\section*{Problem 1: The temperature field and its adjoint}

A solid occupies a bounded region $\Omega$ with outward unit normal $\mathbf n$. Its conductivity $k(\mathbf x)$ is piecewise smooth, bounded below by a positive number and independent of temperature. The heat source density $q(\mathbf x)$ is fixed. The steady temperature $T$ obeys
\begin{equation}
-\nabla\cdot(k\nabla T)=q \quad\text{in }\Omega ,
\label{heat}
\end{equation}
with $T=T_s$ on a part $\Gamma_D$ of the surface that has nonzero area, and
\begin{equation}
-k\,\mathbf n\cdot\nabla T=h\,(T-T_s)\quad\text{on the remaining part }\Gamma_R .
\label{film}
\end{equation}
The sink temperature $T_s$ and the film coefficient $h\ge 0$ are fixed; $h=0$ describes an insulated surface. At interfaces between materials, $T$ and the normal heat flux are continuous. The hot-spot temperature is the weighted mean
\begin{equation}
J=\int_\Omega w\,T\,dV,\qquad \int_\Omega w\,dV=1 ,
\label{J}
\end{equation}
with a fixed, square-integrable weight $w$.

(a) Write the heat problem in integral form. (b) Define an adjoint temperature $S$ driven by $w$, and write its integral form. (c) For a uniform sink temperature $T_s=T_0$, express $J$ through $q$ and $S$.

\subsection*{Solution}

(a) Let $v$ be a test function that vanishes on $\Gamma_D$. Multiply (\ref{heat}) by $v$, integrate over each material and use the divergence theorem. The interface terms cancel because the normal flux is continuous. On $\Gamma_R$ the flux is given by (\ref{film}), so
\begin{equation}
\int_\Omega k\,\nabla T\cdot\nabla v\,dV+\int_{\Gamma_R}h\,(T-T_s)\,v\,dA=\int_\Omega q\,v\,dV .
\label{weakT}
\end{equation}

(b) The adjoint temperature has the same conductivity and film coefficient, the source $w$ and sinks at zero:
\begin{equation}
-\nabla\cdot(k\nabla S)=w,\qquad S=0\ \text{on }\Gamma_D,\qquad -k\,\mathbf n\cdot\nabla S=hS\ \text{on }\Gamma_R .
\label{adj}
\end{equation}
The steps of part (a) give
\begin{equation}
\int_\Omega k\,\nabla S\cdot\nabla v\,dV+\int_{\Gamma_R}h\,S\,v\,dA=\int_\Omega w\,v\,dV .
\label{weakS}
\end{equation}
Since $w$ has the unit $1/\mathrm{m^3}$, $S$ has the unit K/W.

(c) The rise $\theta=T-T_0$ vanishes on $\Gamma_D$, and so does $S$. Put $v=S$ in (\ref{weakT}) and $v=\theta$ in (\ref{weakS}). The left sides are then equal, hence
\begin{equation}
J-T_0=\int_\Omega w\,\theta\,dV=\int_\Omega q\,S\,dV .
\label{recip}
\end{equation}
Thus $S(\mathbf x)$ is the rise of $J$ per watt released at $\mathbf x$.

\section*{Problem 2: Response to a change of conductivity}

The conductivity changes from $k$ to $\tilde k=k+\Delta k$, which also stays above a positive number $\tilde k_{\min}$. Sources, sink temperatures, film coefficient and weight stay fixed. The new temperature is $\tilde T$.

(a) Express the change $\Delta J$ through $\tilde T$ and $S$. (b) Obtain the first-order result and bound its remainder.

\subsection*{Solution}

(a) Let $D=\tilde T-T$. Both temperatures equal $T_s$ on $\Gamma_D$, so $D$ vanishes there. Subtract (\ref{weakT}) for $k$ from the same equation for $\tilde k$, and use $\tilde k\nabla\tilde T-k\nabla T=k\nabla D+\Delta k\nabla\tilde T$:
\begin{equation}
\int_\Omega k\,\nabla D\cdot\nabla v\,dV+\int_{\Gamma_R}hDv\,dA=-\int_\Omega\Delta k\,\nabla\tilde T\cdot\nabla v\,dV .
\label{diffk}
\end{equation}
Choose $v=S$. By (\ref{weakS}) with $v=D$, the left side equals $\int wD\,dV=\Delta J$. Therefore
\begin{equation}
\Delta J=-\int_\Omega\Delta k\,\nabla\tilde T\cdot\nabla S\,dV .
\label{finite}
\end{equation}
No smallness of $\Delta k$ has been used.

(b) Insert $\tilde T=T+D$ in (\ref{finite}):
\begin{equation}
\Delta J=-\int_\Omega\Delta k\,\nabla T\cdot\nabla S\,dV+R_2,\qquad
R_2=-\int_\Omega\Delta k\,\nabla D\cdot\nabla S\,dV .
\label{split}
\end{equation}
To bound $R_2$, move the part $\Delta k\nabla D$ in (\ref{diffk}) to the left, which replaces $k$ by $\tilde k$ there and $\tilde T$ by $T$ on the right. Then set $v=D$. Write $\|\nabla f\|$ for the square root of $\int|\nabla f|^2dV$ and $\varepsilon$ for the largest $|\Delta k|$. The film term is nonnegative, so the Cauchy--Schwarz inequality gives
\begin{equation}
\tilde k_{\min}\|\nabla D\|^2\le\varepsilon\,\|\nabla T\|\,\|\nabla D\|
\quad\Rightarrow\quad
|R_2|\le\frac{\varepsilon^2}{\tilde k_{\min}}\,\|\nabla T\|\,\|\nabla S\| .
\label{bound}
\end{equation}
The remainder is of second order in $\Delta k$. To first order,
\begin{equation}
\boxed{\;\delta J=-\int_\Omega\delta k\,\nabla T\cdot\nabla S\,dV\;}
\label{main}
\end{equation}
The local sensitivity is $-\nabla T\cdot\nabla S$. Its sign depends on the angle between the two gradients.

\section*{Problem 3: The discretised form and a sign test}

A finite-element model has shape functions $N_i$, a uniform sink temperature and a constant conductivity $k_e$ in each cell $e$. Its nodal rises obey $\mathsf K\theta=\mathsf q$ with
\begin{equation}
\mathsf K=\mathsf H+\sum_e k_e\mathsf B_e,\qquad (\mathsf B_e)_{ij}=\int_e\nabla N_i\cdot\nabla N_j\,dV ,
\label{fem}
\end{equation}
where the symmetric matrix $\mathsf H$ holds the film terms. The output is $J-T_0=\mathsf w^{\mathsf T}\theta$.

(a) Find $\partial J/\partial k_e$. (b) Two wires are joined to the sink by conductances $g_1$ and $g_2$, and to each other through the dielectric by $g_3$. Wire 1 receives the power $Q$, and wire 2 is monitored. Find the effect of $g_3$ on the rise $\theta_2$.

\subsection*{Solution}

(a) Differentiation of $\mathsf K\theta=\mathsf q$ gives $\mathsf K\,\partial\theta/\partial k_e=-\mathsf B_e\theta$. Let $\mathsf K\mathsf S=\mathsf w$. Since $\mathsf K$ is symmetric,
\begin{equation}
\frac{\partial J}{\partial k_e}=\mathsf S^{\mathsf T}\mathsf K\frac{\partial\theta}{\partial k_e}=-\mathsf S^{\mathsf T}\mathsf B_e\theta=-\int_e\nabla T\cdot\nabla S\,dV ,
\label{cell}
\end{equation}
with the discretised fields in the last integral. One solution for $\theta$ and one for $\mathsf S$ supply the derivatives for all cells.

(b) The matrix and the two solutions are
\begin{equation}
\mathsf K=\begin{pmatrix}g_1+g_3&-g_3\\-g_3&g_2+g_3\end{pmatrix},\quad
\theta=\frac{Q}{\Delta}\begin{pmatrix}g_2+g_3\\g_3\end{pmatrix},\quad
\mathsf S=\frac1\Delta\begin{pmatrix}g_3\\g_1+g_3\end{pmatrix},
\label{two}
\end{equation}
with $\Delta=g_1g_2+g_3(g_1+g_2)$. For the link $g_3$, the product of gradients becomes a product of differences:
\begin{equation}
\frac{\partial\theta_2}{\partial g_3}=-(S_1-S_2)(\theta_1-\theta_2)=\frac{Q\,g_1g_2}{\Delta^2}>0 .
\label{victim}
\end{equation}
The temperature falls from wire 1 to wire 2, while the adjoint temperature rises. A better conducting dielectric between the wires therefore heats the monitored wire.

\section*{Problem 4: Temperature and adjoint of a wire on a dielectric}

A straight metal line occupies $-\ell\le x\le\ell$ and has width $a$, thickness $t$ and conductivity $k_m$. It lies on a dielectric of thickness $b$ and conductivity $k_d$, below which is a sink at $T_0$. The ends of the line are also held at $T_0$. The model takes the line temperature as uniform over each cross-section. It takes the heat flow in the dielectric as vertical and confined to the column under the line. The top and sides are insulated, and the line receives a fixed power $p$ per length.

Find the rise $\theta(x)$ of the line and the adjoint $S(x)$ for the hot spot $J=T(0)$.

\subsection*{Solution}

Let $C=k_mat$ and $G=k_da/b$. The heat balance of a line element is
\begin{equation}
-C\theta''+G\theta=p,\qquad\theta(\pm\ell)=0 .
\label{fin}
\end{equation}
With $\lambda=\sqrt{C/G}$ and $u=\ell/\lambda$, the even solution that vanishes at the ends is
\begin{equation}
\theta(x)=\frac pG\left[1-\frac{\cosh(x/\lambda)}{\cosh u}\right],\qquad
\theta_0=\theta(0)=\frac pG\left(1-\frac1{\cosh u}\right).
\label{theta}
\end{equation}

The weight for $T(0)$ is a unit point source at $x=0$:
\begin{equation}
-CS''+GS=\delta(x),\qquad S(\pm\ell)=0 .
\label{finS}
\end{equation}
In this one-dimensional model $S$ has a bounded slope, so the integrals of Problem 2 remain finite for the point weight. Away from $x=0$, symmetry and the end conditions require $S=A\sinh[(\ell-|x|)/\lambda]$. Integration of (\ref{finS}) across $x=0$ gives $C[S'(0^-)-S'(0^+)]=1$, that is, $2CA\cosh u/\lambda=1$. Hence
\begin{equation}
S(x)=\frac{\lambda}{2C\cosh u}\,\sinh\frac{\ell-|x|}{\lambda} .
\label{S}
\end{equation}
As a check, (\ref{recip}) requires $p\int S\,dx=\theta_0$. The integral is
\begin{equation}
p\int_{-\ell}^{\ell}S\,dx=\frac{p\lambda^2}{C}\,\frac{\cosh u-1}{\cosh u}=\theta_0 ,
\end{equation}
because $\lambda^2/C=1/G$.

\section*{Problem 5: Sensitivity of the wire to the dielectric}

The conductivity of the dielectric in Problem 4 changes by a small $\delta k(x,z)$, with $z$ measured upward from the sink.

(a) Show that the hot spot responds as (\ref{main}) states. (b) Evaluate the response for uniform $\delta k$, and compare it with the response to $k_m$.

\subsection*{Solution}

(a) A column of the dielectric has the conductance $a/\int_0^b dz/k$ per length of line. Expansion about the uniform value $k_d$ gives
\begin{equation}
\delta G(x)=\frac a{b^2}\int_0^b\delta k(x,z)\,dz .
\label{dG}
\end{equation}
The integral form of (\ref{fin}) is $\int(C\theta'v'+G\theta v)\,dx=\int pv\,dx$. The subtraction of Problem 2, now with a change $\Delta G$ and a new rise $\tilde\theta$, gives
\begin{equation}
\Delta J=-\int_{-\ell}^{\ell}\Delta G\,\tilde\theta\,S\,dx .
\label{finiteG}
\end{equation}
To first order $\tilde\theta$ becomes $\theta$, and with (\ref{dG})
\begin{equation}
\delta J=-\int_{-\ell}^{\ell}\!\int_0^b\delta k\,\frac{\theta}{b}\,\frac{S}{b}\;a\,dz\,dx .
\label{map}
\end{equation}
In the unperturbed dielectric the rise is $\theta z/b$ and the adjoint is $Sz/b$. The factors $\theta/b$ and $S/b$ are their vertical gradients, so (\ref{map}) is (\ref{main}) for this model.

(b) For uniform $\delta k$, $\delta G=G\,\delta k/k_d$. With $y=x/\lambda$, the required integral is
\begin{equation}
\int_{-\ell}^{\ell}\theta S\,dx=\frac{p}{G^2\cosh u}\int_0^u\left(1-\frac{\cosh y}{\cosh u}\right)\sinh(u-y)\,dy .
\end{equation}
The first term integrates to $\cosh u-1$. In the second, $\cosh y\,\sinh(u-y)=\frac12[\sinh u+\sinh(u-2y)]$ integrates to $\frac12u\sinh u$. Division by $\theta_0$ yields
\begin{equation}
\frac{k_d}{\theta_0}\frac{\partial J}{\partial k_d}=-(1-F),\qquad
F(u)=\frac{u\tanh u}{2(\cosh u-1)} .
\label{sd}
\end{equation}

If $k_d$ and $k_m$ are both multiplied by $s$, then $\lambda$ is unchanged and $\theta_0$ is divided by $s$. The two logarithmic sensitivities therefore add to $-1$, and
\begin{equation}
\frac{k_m}{\theta_0}\frac{\partial J}{\partial k_m}=-F .
\label{sm}
\end{equation}
For $u>0$, $F$ is positive. Since $\theta S>0$ inside the line, $1-F$ is positive as well. Better conduction in either material cools the hot spot. For $u\to0$, $F\to1$ and the influence of the dielectric vanishes. For $u\to\infty$, $F\to0$ and the hot-spot rise varies as $1/k_d$.

\section*{Problem 6: A porous low-$k$ dielectric}

A model line has width 1000 nm, thickness 200 nm and half-length 8000 nm. It lies on 200 nm of porous dielectric and receives 40 W/m. The line conductivity is assumed to be 200 W/(m K), and that of the dense dielectric skeleton is assumed to be $k_s=$ 1.0 W/(m K). For porosity $\phi$ the model assumes Maxwell's relation for nonconducting spherical pores,
\begin{equation}
k_d=k_s\,\frac{2(1-\phi)}{2+\phi} .
\label{maxwell}
\end{equation}

(a) Find the hot-spot rise and its sensitivity at $\phi=$ 0.30. (b) Estimate the effect of raising the porosity to 0.33, and compare it with a new solution. (c) Find the share of the estimate that comes from the central half of the line.

\subsection*{Solution}

(a) Equation (\ref{maxwell}) gives $k_d=$ 0.609 W/(m K). The decay length is $\lambda=$ 3630 nm, so $u=$ 2.21. The hot-spot rise from (\ref{theta}) is 10.3 K. With $F=$ 0.299, the logarithmic sensitivities are −0.701 to the dielectric and −0.299 to the line. In absolute terms,
\begin{equation}
\frac{\partial J}{\partial k_d}=-(1-F)\,\frac{\theta_0}{k_d} ,
\end{equation}
which equals −11.8 K$^2$ m/W.

(b) The higher porosity changes $k_d$ by −0.0336 W/(m K). The adjoint estimate is the product of this change and the sensitivity:

\begin{center}
\begin{tabular}{ll}
Quantity & Increase of $J$ in K\\ \hline
Adjoint estimate & 0.398\\
New solution of (\ref{theta}) & 0.413
\end{tabular}
\end{center}

The new solution gives the larger increase. The reason follows from (\ref{finiteG}): for $\Delta G<0$, the difference $D=\tilde\theta-\theta$ obeys $-CD''+(G+\Delta G)D=-\Delta G\,\theta>0$ inside the line and vanishes at its ends. By the maximum principle $D>0$ inside, so replacing $\tilde\theta$ by $\theta$ lowers the estimate. The shortfall is 3.72\% of the newly computed increase.

The new porosity $\phi$ is varied in the plot, which shows the hot-spot rise from a new solution and from the adjoint estimate about $\phi=$ 0.30. The line dimensions, the dielectric thickness, $k_m=$ 200 W/(m K), $k_s=$ 1.0 W/(m K) and the power of 40 W/m are held fixed. The two curves touch at the initial porosity, and the estimate falls increasingly below the new solution as the porosity moves away from it in either direction.

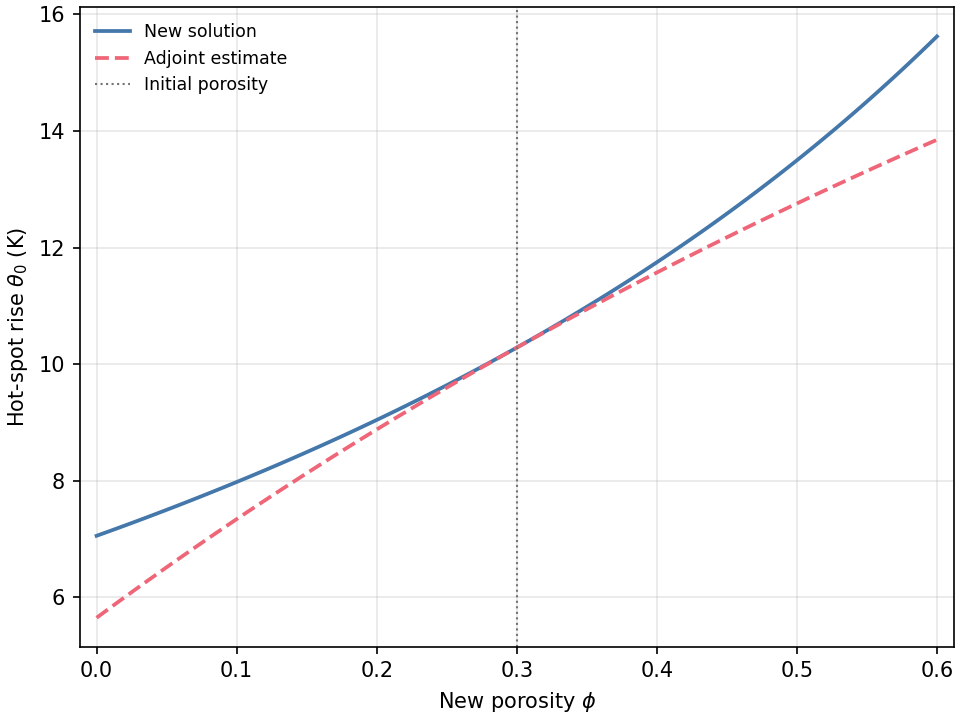

(c) By (\ref{map}), the share of the region $|x|<\ell/2$ is
\begin{equation}
f=\frac{\int_0^{\ell/2}\theta S\,dx}{\int_0^{\ell}\theta S\,dx} ,
\end{equation}
which equals 0.869. It exceeds one half because $\theta$ and $S$ both decrease with $|x|$. If the porosity is raised in the central half alone, the adjoint estimate of the increase is 0.346 K. In this model, a given porosity change under the middle of the line heats the hot spot more than the same change under an equal length near the ends.